## Appendix: The DLVO screened repulsion from two modes

### Premises and general statement

Two spheres of radius $a$, each with a fixed uniform surface charge $Ze$ and no charge inside, lie at centre distance $r>2a$ in a solvent of relative permittivity $\varepsilon$. Point ions of valence $z_i$, excluded from the spheres, are exchanged with a neutral reservoir of number densities $n_i$. Let $\beta=1/k_BT$, and let $\phi$ be the potential in units of $k_BT/e$, zero in the reservoir. For $|z_i\phi|\ll1$ the Poisson–Boltzmann equation outside the spheres becomes, in SI units,

$$\nabla^2\phi=\kappa^2\phi,\qquad \kappa^2=4\pi\lambda_B\sum_i n_iz_i^2,\qquad \lambda_B=\frac{\beta e^2}{4\pi\varepsilon_0\varepsilon}.$$

Linear superposition of single-sphere potentials gives the electrostatic part of the Derjaguin–Landau–Verwey–Overbeek (DLVO) pair potential,

$$\beta u_{\rm DLVO}=Z^2\lambda_B\left(\frac{e^{\kappa a}}{1+\kappa a}\right)^2\frac{e^{-\kappa r}}{r}.\tag{1}$$

### Two-mode model

Keep one isotropic mode per sphere,

$$\phi=A\,[f(s_1)+f(s_2)],\qquad f(s)=e^{-\kappa s}/s,$$

where $s_j$ is the distance from centre $j$, and replace the pointwise boundary conditions by Gauss's law for each sphere's total charge.

The average of $f(s_2)$ over the surface $s_1=s<r$ is the regular radial solution with central value $f(r)$. Hence

$$\bar\phi(s)=A\left[f(s)+f(r)\frac{\sinh\kappa s}{\kappa s}\right].$$

Define

$$x=\kappa a,\quad g=\frac{e^{-\kappa r}}{\kappa r},\quad P=(1+x)e^{-x},\quad Q=x\cosh x-\sinh x.$$

Gauss's law, $-a^2\bar\phi'(a)=Z\lambda_B$, gives $A=Z\lambda_B/(P-gQ)$. Since the response is linear, charging both spheres together costs the free energy $Z\bar\phi(a)\,k_BT$. Subtracting its value at infinite separation leaves

$$\beta u=\frac{Z^2\lambda_B}{a}\left[\frac{e^{-x}+g\sinh x}{P-gQ}-\frac{e^{-x}}{P}\right].$$

Over a common denominator the bracket has the numerator $g(P\sinh x+Qe^{-x})=gx$. The first term comes from the neighbour's potential, the second from the change of $A$. Thus

$$u=\frac{u_{\rm DLVO}}{1-\eta},\qquad \eta=\frac{gQ}{P}.\tag{2}$$

Equation (1), including its finite-size factor $P^{-2}$, is the term of first order in $g$. Since $0<Q<xe^x$ and $r>2a$, we have $0<\eta<1/[2(1+x)]$, and $\eta$ vanishes as $r\to\infty$.

### Comparison with linear superposition

Superposition fixes the amplitude at its isolated-sphere value $A_0=Z\lambda_B/P$. On the midplane $\phi=2A_0f(s)$, with $s^2=\rho^2+r^2/4$ and $\rho$ the distance from the axis, and the normal field vanishes. The excess osmotic pressure and the Maxwell stress then give the repulsive force $F$:

$$\beta F=\frac{1}{8\pi\lambda_B}\int_0^\infty\left[\kappa^2\phi^2+(\partial_\rho\phi)^2\right]2\pi\rho\,d\rho=\frac{A_0^2}{\lambda_B}\,\frac{(1+\kappa r)e^{-\kappa r}}{r^2}.$$

Integrating $F$ from $r$ to infinity yields Eq. (1). The two-mode potential therefore exceeds the superposition result by the factor $1/(1-\eta)$.

### Numbers

For a model of PMMA spheres in a low-polarity solvent at 298 K, assume $a=$ 1 µm, $Z=$ 40, $\varepsilon=$ 6, and two monovalent ion species, each of density 4 × 10¹² cm⁻³. Then $\lambda_B=$ 9.35 nm, $\kappa^{-1}=$ 1.03 µm and $x=$ 0.969. The finite-size factor raises the repulsion to 1.79 times that of point charges.

| $r/a$ | $\beta u_{\rm DLVO}$ | $\beta u$, two modes | $\eta$ |
|---|---|---|---|
| 2.2 | 1.444 | 1.480 | 0.0248 |
| 3 | 0.4876 | 0.4917 | 0.00837 |
| 4 | 0.1387 | 0.1390 | 0.00238 |
| 6 | 0.01331 | 0.01331 | 2.28 × 10⁻⁴ |

At the smallest tabulated distance the model's potential at the facing poles is $\phi=A[f(a)+f(r-a)]=$ 0.328, and its pair potential exceeds Eq. (1) by 2.5%.

The relative excess $u/u_{\rm DLVO}-1=\eta/(1-\eta)$, which depends only on $x$ and $r/a$, is plotted against $x$ at the four tabulated values of $r/a$, with the example's $x=$ 0.969 marked. It vanishes for both weak and strong screening, and the maximum in between falls and moves to smaller $x$ as the spheres separate. Even at $r/a=$ 2.2 the two-mode potential stays within a few percent of Eq. (1) for any screening length.

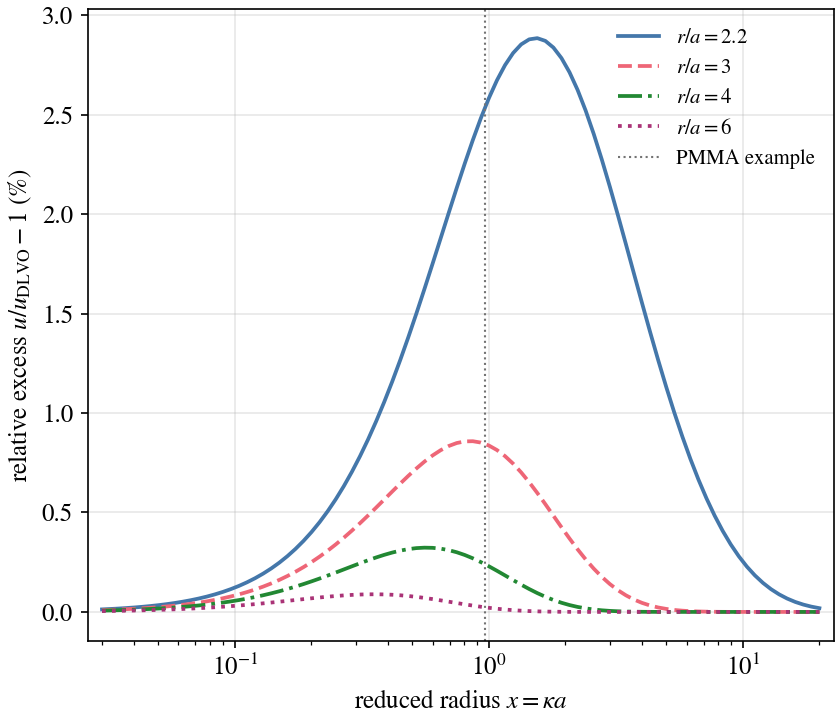

